# How many boron reaction ions escape from a thin doped glass film?

## Question

A borophosphosilicate glass film, 0.3 µm thick, lies on a silicon chip. Slow neutrons are captured in it by the reaction

$$n+{}^{10}\mathrm{B}\;\to\;{}^{7}\mathrm{Li}+\alpha ,$$

and for a soft-error estimate I need the rate at which the two ions cross the face of the film that looks towards the silicon.

With $C$ captures per unit volume and time, my first guess for one species was $Ct/2$ per unit area, because half of the ions start in the right direction. But this grows without limit with the thickness $t$, although an ion of range $R$ cannot get out from a depth greater than $R$.

What is the formula for any thickness, how can I cross-check it, and what does it rest on? Also, may I add the alpha and lithium currents, given that both ions come from the same capture?

## Answer

Under the premises listed below, one species leaves through one face at the rate per unit area

$$
J(t,R)=\begin{cases}\dfrac{Ct}{2}\left(1-\dfrac{t}{2R}\right), & t\le R,\\[2ex] \dfrac{CR}{4}, & t\ge R,\end{cases}\tag{1}
$$

and the alpha and lithium currents add. I will derive this first from the escape probability of a single ion, and then from a transport equation for the whole population, without using the first result.

### Premises and conventions

1. **Geometry.** The layer is homogeneous, plane and laterally unbounded. Its back face is at $x=0$ and its exit face at $x=t$. The depth below the exit face is $z=t-x$. A direction of flight is described by $\mu=\cos\theta$, where $\theta$ is measured from the outward normal of the exit face, so ions with $\mu>0$ move towards that face.
2. **Source.** Captures occur at a rate $C$ per unit volume that is uniform in the layer and constant in time. There are none outside it. Each capture releases one alpha particle and one lithium ion.
3. **Emission.** The starting direction of each species is distributed isotropically.
4. **Flight.** Ions move independently of one another on straight lines, inside and outside the layer.
5. **Stopping.** An ion comes to rest after a path of length $R$ in the glass. Each species has one value of $R$.

The current $J$ counts every ion of the chosen species that crosses the exit face, whatever energy it has left. A straight track crosses a plane at most once, so no ion is counted twice and none comes back after leaving.

### Route 1: the escape cone of a single ion

**Distribution of directions.** By premise 3, the probability of starting into a solid angle $d\Omega=\sin\theta\,d\theta\,d\varphi$ is $d\Omega/4\pi$. Integration over the azimuth $\varphi$ leaves

$$\frac{2\pi\sin\theta\,d\theta}{4\pi}=\frac{|d\mu|}{2},$$

so $\mu$ is uniformly distributed between $-1$ and $1$.

**Condition for escape.** An ion born at depth $z$ with $\mu>0$ has to travel the distance $z/\mu$ to reach the exit face. It gets there if $z/\mu<R$, that is, if

$$\mu>\frac{z}{R}.$$

For $z<R$ these directions fill a cone about the normal with half-angle $\arccos(z/R)$. For $z\ge R$ no direction qualifies. The escape probability is therefore

$$
P(z)=\int_{z/R}^{1}\frac{d\mu}{2}=\frac12\left(1-\frac{z}{R}\right)\quad\text{for } z\le R,\tag{2}
$$

and $P(z)=0$ for greater depths. It falls linearly from one half at the face to zero at one range below it.

**Sum over depths.** A slice of thickness $dz$ produces $C\,dz$ ions of the species per unit area and time, and the fraction $P(z)$ of them escapes. The slices that contribute reach down to the back face or to the depth $R$, whichever comes first:

$$
J=\int_0^{\min(t,R)}\frac{C}{2}\left(1-\frac{z}{R}\right)dz
=\frac{C}{2}\left[z-\frac{z^2}{2R}\right]_0^{\min(t,R)}.\tag{3}
$$

For $t\le R$ the upper limit is $t$, and

$$J=\frac{C}{2}\left(t-\frac{t^2}{2R}\right)=\frac{Ct}{2}\left(1-\frac{t}{2R}\right).$$

For $t\ge R$ the upper limit is $R$, and

$$J=\frac{C}{2}\left(R-\frac{R}{2}\right)=\frac{CR}{4}.$$

This is equation (1).

**What your guess leaves out.** Take $t\le R$. Ions with $0<\mu<z/R$ start towards the face, but so obliquely that they stop before reaching it. Their probability is $z/(2R)$, and their rate per unit area is

$$\int_0^t C\,\frac{z}{2R}\,dz=\frac{Ct^2}{4R}.$$

Subtracting this from $Ct/2$ gives the first line of (1).

The two lines of (1) also join smoothly. Both equal $CR/4$ at $t=R$. The slope of the first is $dJ/dt=CP(t)$, because thickening the layer adds a slice at depth $t$, and this slope vanishes at $t=R$.

### Route 2: a transport equation solved by Laplace transform

Here the unknown is the steady distribution of all ions in flight, and no escape probability is introduced.

**The balance equation.** Label each ion by its position $x$, its direction cosine $\mu$ and the path length $s$ it has covered since birth. Let $f(x,\mu,s)\,d\mu\,ds$ be the number of ions per unit volume in the intervals $d\mu$ and $ds$, and let $v(s)>0$ be their speed for $s<R$.

An ion advances in $x$ at the rate $\mu v$ and in $s$ at the rate $v$, while $\mu$ stays fixed. For $0<s<R$ no ions are created or removed. In a steady state the net flow out of each cell of these variables is then zero:

$$\frac{\partial(\mu v f)}{\partial x}+\frac{\partial(vf)}{\partial s}=0 .$$

In terms of the flux $\psi=vf$ this reads

$$
\mu\,\frac{\partial\psi}{\partial x}+\frac{\partial\psi}{\partial s}=0.\tag{4}
$$

**Boundary conditions.** New ions enter at $s=0$. Their rate per unit volume is $C$, spread evenly over an interval of $\mu$ of length 2, and the flow along the $s$ axis is $vf=\psi$. No ions enter through the back face. Hence

$$
\psi(x,\mu,0)=\frac C2,\qquad \psi(0,\mu,s)=0\quad\text{for }\mu>0,\ s>0.\tag{5}
$$

**The quantity wanted.** The flow through the exit face is the normal component of the flux. Let $j(s)\,ds$ be the current of ions that arrive there with a path length in $ds$. Then

$$
j(s)=\int_0^1\mu\,\psi(t,\mu,s)\,d\mu,\qquad J=\int_0^R j(s)\,ds.\tag{6}
$$

Equations (4) and (5) contain neither $v$ nor $R$, and they determine $\psi$ at a given $s$ from its values at smaller $s$. We may therefore solve them for all $s>0$ and discard the part with $s>R$ at the end, which the upper limit in (6) does.

**Transform in the path length.** For $k>0$ define

$$\tilde\psi(x,\mu,k)=\int_0^\infty e^{-ks}\,\psi(x,\mu,s)\,ds .$$

Integration by parts turns $\partial\psi/\partial s$ into $k\tilde\psi-C/2$, where the first condition in (5) has been used. Equation (4) becomes an ordinary differential equation in $x$:

$$
\mu\,\frac{d\tilde\psi}{dx}+k\tilde\psi=\frac C2.\tag{7}
$$

For $\mu>0$, the solution that vanishes at the back face is

$$\tilde\psi=\frac{C}{2k}\left(1-e^{-kx/\mu}\right).$$

Setting $x=t$, multiplying by $\mu$ and integrating over $\mu$ gives the transform of $j$:

$$
\tilde\jmath(k)=\frac{C}{2k}\left[\frac12-E_3(kt)\right],\qquad
E_3(y)=\int_0^1\mu\,e^{-y/\mu}\,d\mu.\tag{8}
$$

Here $E_3$ is the exponential integral of order 3.

**Inversion.** The substitution $\mu=t/s$, with $|d\mu|=t\,ds/s^2$, puts $E_3$ into the form of a Laplace transform:

$$E_3(kt)=\int_t^\infty e^{-ks}\,\frac{t^2}{s^3}\,ds .$$

So $E_3(kt)$ is the transform of the function that is zero for $s<t$ and equals $t^2/s^3$ for $s>t$. Dividing a transform by $k$ corresponds to integrating the original function from 0 to $s$, and $1/k$ is the transform of the constant 1.

For $s<t$, the first term of (8) thus gives $C/4$ and the second gives nothing. For $s>t$,

$$
j(s)=\frac C2\left[\frac12-\int_t^s\frac{t^2}{s'^3}\,ds'\right]
=\frac C2\left[\frac12-\frac12\left(1-\frac{t^2}{s^2}\right)\right].
$$

Together,

$$
j(s)=\begin{cases}\dfrac C4, & s\le t,\\[2ex] \dfrac{Ct^2}{4s^2}, & s\ge t.\end{cases}\tag{9}
$$

This function is bounded and continuous, and by the uniqueness theorem for Laplace transforms no other such function has the transform (8).

**Cut-off at the range.** If $R\le t$, the integral in (6) lies within the flat part of (9), and

$$J=\int_0^R\frac C4\,ds=\frac{CR}{4}.$$

If $R\ge t$, it takes in part of the tail as well:

$$
J=\frac{Ct}{4}+\frac{Ct^2}{4}\left(\frac1t-\frac1R\right)
=\frac{Ct}{2}\left(1-\frac{t}{2R}\right).
$$

This is equation (1) again. As $R\to\infty$ the current tends to $Ct/2$. The two faces together then carry away all $Ct$ ions produced per unit area and time, as conservation of ions requires when none stop.

### Adding the two species

The number of ions that one capture sends through the face is the number of alpha particles plus the number of lithium ions. The mean of a sum is the sum of the means, however the terms are correlated, so

$$J_{\rm tot}=J(t,R_\alpha)+J(t,R_{\rm Li}).$$

Define the yield $Y=J_{\rm tot}/(Ct)$, the mean number of ions through the exit face per capture. For a film thinner than both ranges,

$$
Y=1-\frac t4\left(\frac1{R_\alpha}+\frac1{R_{\rm Li}}\right).\tag{10}
$$

For a layer thicker than both, $J_{\rm tot}=C(R_\alpha+R_{\rm Li})/4$.

The correlation matters if you want to count events instead of ions. Take as a further premise that the neutron and the boron nucleus bring in no momentum and that no third particle carries any away. Momentum conservation then sends the two ions in opposite directions, with cosines $\mu$ and $-\mu$. At most one of them can cross a given face. In that case $J_{\rm tot}$ is also the rate per unit area of distinct captures that send an ion through the face, and $Y$ is the probability that a capture does so.

### Numbers for your thickness

Take a model glass with assumed ranges $R_\alpha$ = 3 µm and $R_{\rm Li}$ = 1.5 µm. Assume also a $^{10}\mathrm B$ number density $N$ = 10²¹ cm⁻³, a capture cross section $\sigma$ = 4 × 10⁻²¹ cm² and a neutron flux $\Phi$ = 10⁵ cm⁻² s⁻¹. The results that follow belong to this model.

The capture rate is $C=N\sigma\Phi$ = 4.00 × 10⁵ cm⁻³ s⁻¹. For a beam at normal incidence that is attenuated by capture alone, the flux falls across the 0.3 µm film by the fraction $1-e^{-N\sigma t}$ = 1.2 × 10⁻⁴. This is the relative variation of $C$ that premise 2 sets aside.

The film has $Ct$ = 12 captures per cm² and second. It is thinner than both ranges, so the first line of (1) applies to both species:

| Species | Ions through the face per capture | Current (cm⁻² s⁻¹) |
|---|---|---|
| Alpha | 0.475 | 5.70 |
| Lithium | 0.450 | 5.40 |
| Both | 0.925 | 11.1 |

Your guess, applied to both species, gives $Y=1$, which is 8.1 % above the result. The thick-layer formula, used here outside its range, would give 3.75 ions per capture, more than the two that a capture releases.

Both currents stay close to your guess in a film as thin as yours, but fall below it as the layer thickens and level off at $CR/4$ once $t$ reaches the range of the species. The plot shows $J/C$ from (1) against $t$ on logarithmic axes, for the fixed ranges $R_\alpha$ = 3 µm and $R_{\rm Li}$ = 1.5 µm, together with the guess $J/C=t/2$.

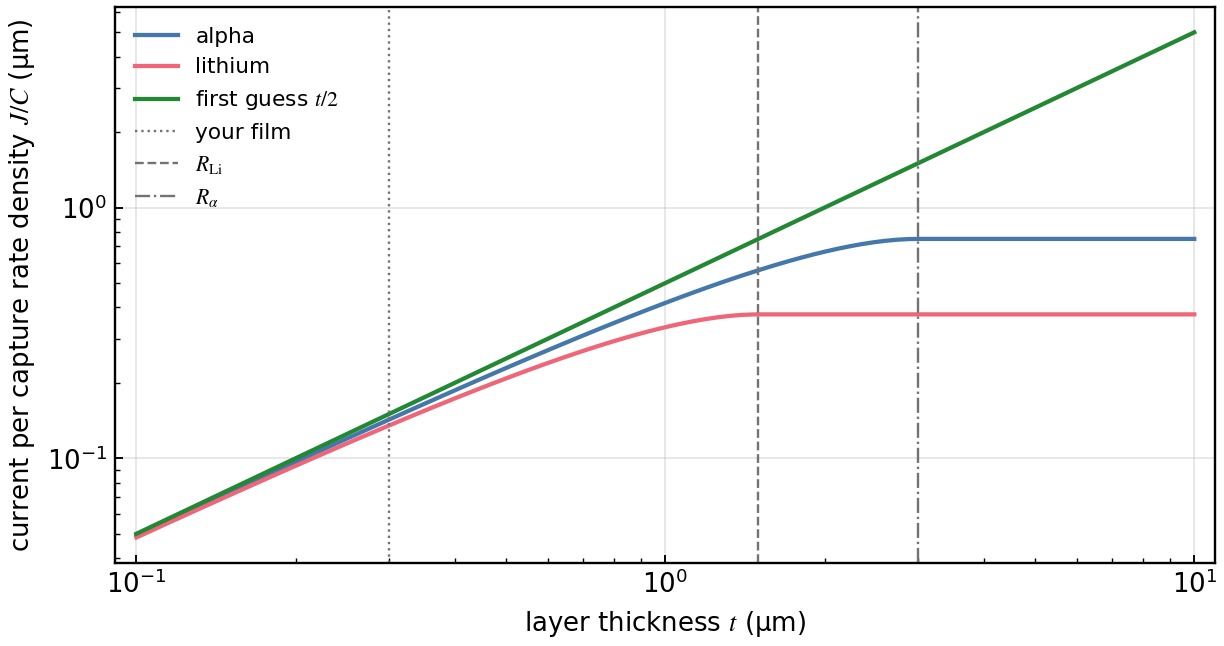

Changing the thickness in the same model shows the two species saturating in turn:

| $t$ (µm) | $J_\alpha/C$ (µm) | $J_{\rm Li}/C$ (µm) | $Y$ | Saturated |
|---|---|---|---|---|
| 0.1 | 0.0492 | 0.0483 | 0.975 | neither |
| 0.3 | 0.1425 | 0.1350 | 0.925 | neither |
| 2 | 0.6667 | 0.3750 | 0.521 | lithium |
| 5 | 0.7500 | 0.3750 | 0.225 | both |

### What each route assumes

Both routes use all five premises, but at different steps.

| Premise | Where it enters route 1 | Where it enters route 2 |
|---|---|---|
| Plane, unbounded layer | The path to the face is $z/\mu$ | $\psi$ depends on one space coordinate |
| Uniform source | The last integral, (3) | The constant right side of (7) |
| Steady source | A probability is turned into a rate | (4) has no time derivative |
| Isotropic emission | The weight $d\mu/2$ in (2) | The starting value $C/2$ in (5) |
| Straight, independent flight | The escape directions form a cone | (4) is linear and couples no two values of $\mu$; nothing enters at the back face |
| Single range | The first step, $\mu>z/R$ | The last step, the upper limit in (6) |

**Route 1 fixes the range first and uses the source last.** Equation (2) is a statement about one ion and holds however the captures are distributed in depth or time. For an irradiation of any duration, (1) therefore gives the total number of escaping ions per unit area if $C$ is read as the total number of captures per unit volume.

Uniformity can be dropped too. For a depth profile $C(z)$ in a film with $t\le R$,

$$
J=\int_0^t C(z)\,P(z)\,dz=\frac A2\left(1-\frac{\bar z}{R}\right),
$$

where $A=\int_0^t C(z)\,dz$ and $\bar z=A^{-1}\int_0^t z\,C(z)\,dz$ is the mean capture depth. Since $\bar z$ lies between 0 and $t$, the yield $J_{\rm tot}/A$ of the model film lies between 0.850 and 1 for any boron profile.

Route 1 also shows how wide the film must be. An ion that crosses the face at some point was born within a distance $R$ of it. Equation (1) thus holds for a finite film at every point of the face farther than $R$ from the edge.

**Route 2 fixes the source first and uses the range last.** It needs a steady, uniform source to reach (9), and it introduces a speed $v(s)$, which drops out. No law of energy loss is required, and (9) holds whatever the range is.

The single range can therefore be dropped. Let the ranges have a distribution that is independent of birthplace and direction, and let $S(s)$ be the probability that the range exceeds $s$. The share $S(s)$ of the current $j(s)$ survives to the face, so

$$J=\int_0^\infty j(s)\,S(s)\,ds=\big\langle J(t,R)\big\rangle ,$$

where the brackets denote the average over ranges. If all ranges exceed $t$, replace $1/R$ in the first line of (1) by $\langle 1/R\rangle$. If all are below $t$, replace $R$ in the second line by $\langle R\rangle$.

The same freedom handles a threshold. An ion that leaves with a residual range in glass of at least $r$, where $r<R$, has covered a path $s\le R-r$. The current of such ions is $J(t,R-r)$. With an assumed $r$ = 1 µm for both species, the yield of the model film falls from 0.925 to 0.8125.

**The two routes share their physical premises.** Their agreement checks the calculation of (1) from those premises, not the premises themselves. If, in place of premise 3, half of the ions were emitted along the outward normal and half against it, every ion moving towards the face from a depth below $R$ would escape, and the current would be $\tfrac12C\min(t,R)$. For $t\le R$ that is your guess $Ct/2$. The factor $1-t/(2R)$, and the saturation at $CR/4$ instead of $CR/2$, come from the oblique tracks of isotropic emission.